EQUILIBRIUM SPLITTING OF A BASAL-PLANE DISLOCATION INTO SHOCKLEY PARTIALS

Lecturer: A perfect dislocation in a close-packed plane splits into two Shockley partials with a stacking fault between them. The plane is the basal plane in a hexagonal polytype and {111} in diamond. We want the distance d between the partials at equilibrium. The premises are these:

• The crystal is an infinite, isotropic, linear elastic body with shear modulus G and Poisson ratio ν, where −1 < ν < 1/2.
• Both partials are straight, parallel and in the same glide plane.
• The fault costs a constant energy γ > 0 per area.
• There is no applied stress and no lattice friction.

Student: I need the axes before I can object to anything.

Lecturer: The line runs along z, the glide plane is y = 0, and the partials can move along x. A Burgers vector b at angle β to the line has a screw part b cos β along z and an edge part b sin β along x. The sign convention is that the material just above the slipped plane is displaced by +b relative to the material just below. The slipped side of a dislocation is the side of smaller x.

Partial 1 sits at x = 0 and partial 2 at x = d. Beyond d nothing has slipped. Between the partials the slip is b₂, and behind both it is b₁ + b₂ = b, a lattice vector. The fault therefore covers the strip 0 < x < d.

Student: How are b₁ and b₂ oriented?

Lecturer: Take the plane (−1 1 1) of a cubic crystal with lattice parameter a:

(a/2)[1 1 0] = (a/6)[2 1 1] + (a/6)[1 2 −1]

All three vectors are perpendicular to the plane normal. Each partial has length b_p = a√6/6 = a/√6. The cosine of the angle between b and b₁ is

(a²/4) / [(a/√2)(a/√6)] = √3/2,

so that angle is π/6. The same holds for b₂, on the other side of b. The partials thus make the angles β + π/6 and β − π/6 with the line. The basal plane has the same triangular net of lattice vectors, so the angles are the same there.

THE FORCE BETWEEN THE PARTIALS

Student: Now the elastic force. Please don't just announce it.

Lecturer: I start from Volterra's displacement fields for a straight dislocation in an infinite isotropic body. With r² = x² + y², polar angle θ between −π and π, and an arbitrary reference length r₀, the screw part b_s gives

u_z = b_s θ/(2π).

The edge part b_e gives

u_x = (b_e/2π) { θ + xy/[2(1−ν)r²] }

u_y = −(b_e/2π) { (1−2ν) ln(r²/r₀²)/[4(1−ν)] + (x²−y²)/[4(1−ν)r²] }

Student: You need stresses on the glide plane, not displacements.

Lecturer: Then differentiate, and set y = 0 with x > 0. There ∂θ/∂y = 1/x, so the screw part gives

σ_zy = G ∂u_z/∂y = G b_s/(2πx).   (1)

For the edge part the two derivatives are

∂u_x/∂y = (b_e/2πx) { 1 + 1/[2(1−ν)] }

∂u_y/∂x = −(b_e/2πx) (1−2ν)/[2(1−ν)]

The last term of u_y drops out because (x²−y²)/r² equals 1 all along y = 0. Adding the derivatives,

σ_xy = G (b_e/2πx) { 1 + 2ν/[2(1−ν)] } = G b_e/[2π(1−ν)x].   (2)

Student: And why does a stress become a force on a line? A dislocation is not a particle.

Lecturer: The force is defined by work. Let partial 2 advance by δx. Per unit length of line, an area δx slips, and the upper material moves by b₂ relative to the lower. The stress of partial 1 does the work (σ_xy b₂e + σ_zy b₂s) δx. Dividing by δx gives the Peach–Koehler force along x. With (1) and (2) at x = d it is

F = A/d,   A = (G/2π) [ b₁s b₂s + b₁e b₂e/(1−ν) ].   (3)

Student: You have dropped the force of the screw part of one on the edge part of the other.

Lecturer: It vanishes. The screw field has u_z alone, independent of z, so it produces no σ_xy. The edge field has no u_z and does not depend on z, so it produces no σ_zy. Neither cross product can appear in the work.

THE ANGLES

Student: For a perfect screw the two edge parts point in opposite directions. They attract. How do you know the partials repel at all?

Lecturer: We work out A and look at its sign. The product formulas for cosines and sines give

b₁s b₂s = b_p² cos(β+π/6) cos(β−π/6) = (b_p²/2)(1/2 + cos 2β)

b₁e b₂e = b_p² sin(β+π/6) sin(β−π/6) = (b_p²/2)(1/2 − cos 2β)

Insert them into the bracket of (3) and collect the terms without and with cos 2β:

(b_p²/2) { (1/2)[1 + 1/(1−ν)] + [1 − 1/(1−ν)] cos 2β }
= (b_p²/2) { (2−ν)/[2(1−ν)] − ν cos 2β/(1−ν) }

Therefore

A = G b_p² [2 − ν − 2ν cos 2β] / [8π(1−ν)].   (4)

The square bracket is linear in cos 2β, so its extreme values are at cos 2β = 1 and cos 2β = −1. They are 2 − 3ν and 2 + ν. Both are positive for −1 < ν < 1/2. So A > 0 for every β, and the partials repel. In your screw case the attraction of the edge parts is there, but the repulsion of the screw parts exceeds it.

THE BALANCE

Student: Then what stops them?

Lecturer: The fault. When partial 2 advances by δx, the fault grows by δx per unit length and costs γ δx. That is a force −γ on partial 2. The total force vanishes when

A/d = γ, so d = A/γ.   (5)

Partial 1 feels the two opposite forces, −A/d and +γ, so it is in balance at the same d.

Student: A balance can be unstable. And what about the energies of the cores? You never mentioned them.

Lecturer: Write the energy per unit length as a function of d:

W(d) = W₀ − A ln(d/r₀) + γd

The self-energies of the two straight lines do not depend on d in this model, so they sit in W₀ and drop out on differentiation. The first derivative, −A/d + γ, vanishes at (5). The second derivative is A/d², which is positive. The balance is a minimum, and it is the sole stationary point because A/d falls steadily with d.

Putting (4) into (5) and taking out the factor 2 − ν gives the result:

d = [G b_p²/(8πγ)] · [(2−ν)/(1−ν)] · [1 − 2ν cos 2β/(2−ν)]   (6)

Here β is the angle between the perfect Burgers vector and the line, while b_p is the length of a partial one.

The curve for β = π/6 stays level, while the splitting of a perfect edge dislocation grows with ν and that of a perfect screw shrinks. Plotted is d from (6) against ν for four fixed line angles β, in units of G b_p²/(8πγ) with G, b_p and γ held fixed. At ν = 0 the curves meet, so there the line angle has no influence on d.

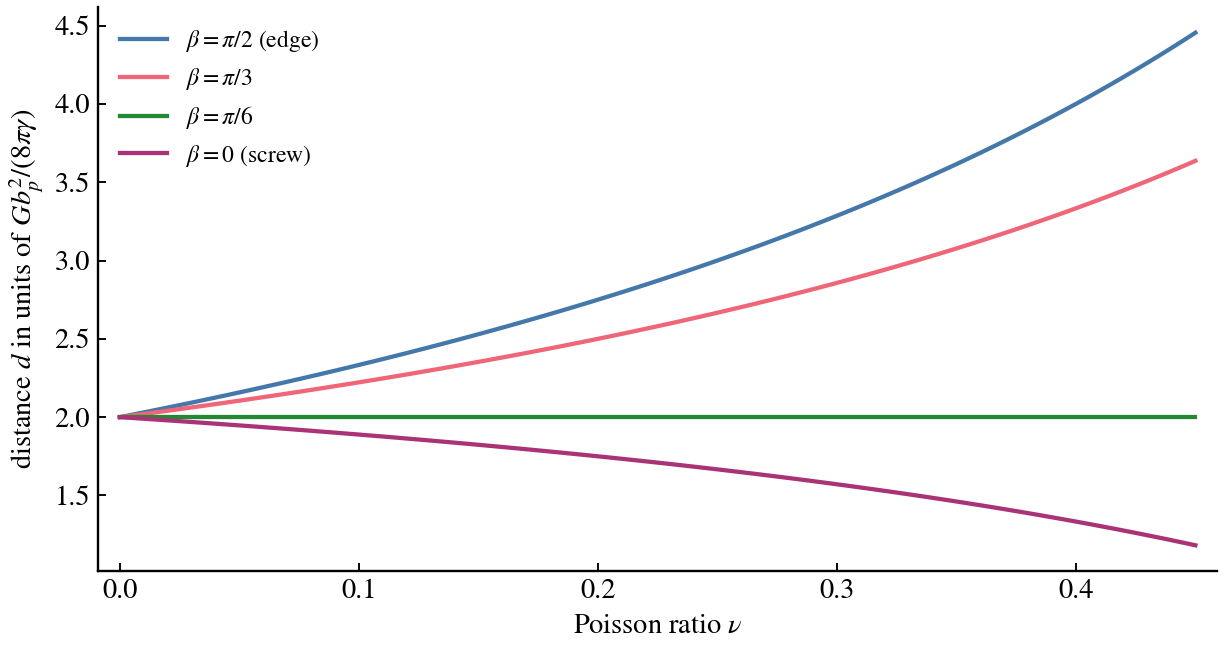

Student: Does it matter which partial leads?

Lecturer: Not for (6), since A is symmetric in b₁ and b₂. The order does decide which stacking fault is made, and that enters through γ.

Student: This chapter is about faults that expand in a working device. Your d is a fixed number.

Lecturer: Add one premise: captured carriers lower the free energy of the fault by a constant g per area. The fault force becomes −(γ − g). For g < γ the balance moves to d = A/(γ − g), which grows as g approaches γ. For g ≥ γ the total force A/d + g − γ is positive at every d. There is then no equilibrium distance, and the partials keep being driven apart.

A 60° GLIDE-SET DISLOCATION IN DIAMOND

Student: Let's put numbers in, with g = 0. What is the glide set, and where does it enter?

Lecturer: In the glide set, the slip plane lies between the two closely spaced {111} atomic layers. In this continuum model that choice enters through γ alone. The line angle is β = π/3, so cos 2β = −1/2, and the bracket in (4) becomes 2 − ν + ν = 2. Hence

d = G b_p²/[4πγ(1−ν)].   (7)

Student: I'd like to see that without the double angle.

Lecturer: Take the line along [1 0 1], which lies in our plane at π/3 to [1 1 0]. The glide direction is [1 2 −1]. Then (a/6)[2 1 1] has screw part a/(2√2) and edge part a/(2√6). The other partial, (a/6)[1 2 −1], is pure edge with length a/√6. The screw product is zero and the edge product is a²/12 = b_p²/2. Equation (3) gives A = G b_p²/[4π(1−ν)], in agreement with (7).

Student: Diamond is cubic, not isotropic. Which G do you use?

Lecturer: The compiled values of the Ioffe Institute at 300 K are C₁₁ = 1079 GPa, C₁₂ = 124 GPa and C₄₄ = 578 GPa. Isotropy would need 2C₄₄/(C₁₁ − C₁₂) = 1, and the ratio here is 1.21. So I add a premise: the isotropic body has the stiffness tensor of diamond averaged over all orientations, the Voigt average.

Rotations leave the contractions C_iijj and C_ijij unchanged, so the average keeps both. Equating their cubic and isotropic forms, with λ the first Lamé constant, gives

3C₁₁ + 6C₁₂ = 9λ + 6G
3C₁₁ + 6C₄₄ = 3λ + 12G

Three times the second equation minus the first gives 30G = 6C₁₁ − 6C₁₂ + 18C₄₄. Therefore

G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 538 GPa
λ = (C₁₁ + 2C₁₂ − 2G)/3 = 83.8 GPa
ν = λ/[2(λ + G)] = 0.0674

Student: And the remaining two inputs?

Lecturer: They are assumed parameters of the model: a fault energy γ = 0.28 J/m² and a lattice parameter a = 0.36 nm. The second gives b_p = a/√6 = 0.147 nm. Equation (7) then yields

d = 3.54 nm.

Student: So is that the splitting in diamond?

Lecturer: It is the splitting in this model, with diamond's averaged elastic constants and the assumed γ and a. By (7), d is proportional to a²/γ, so doubling the assumed fault energy would halve the distance.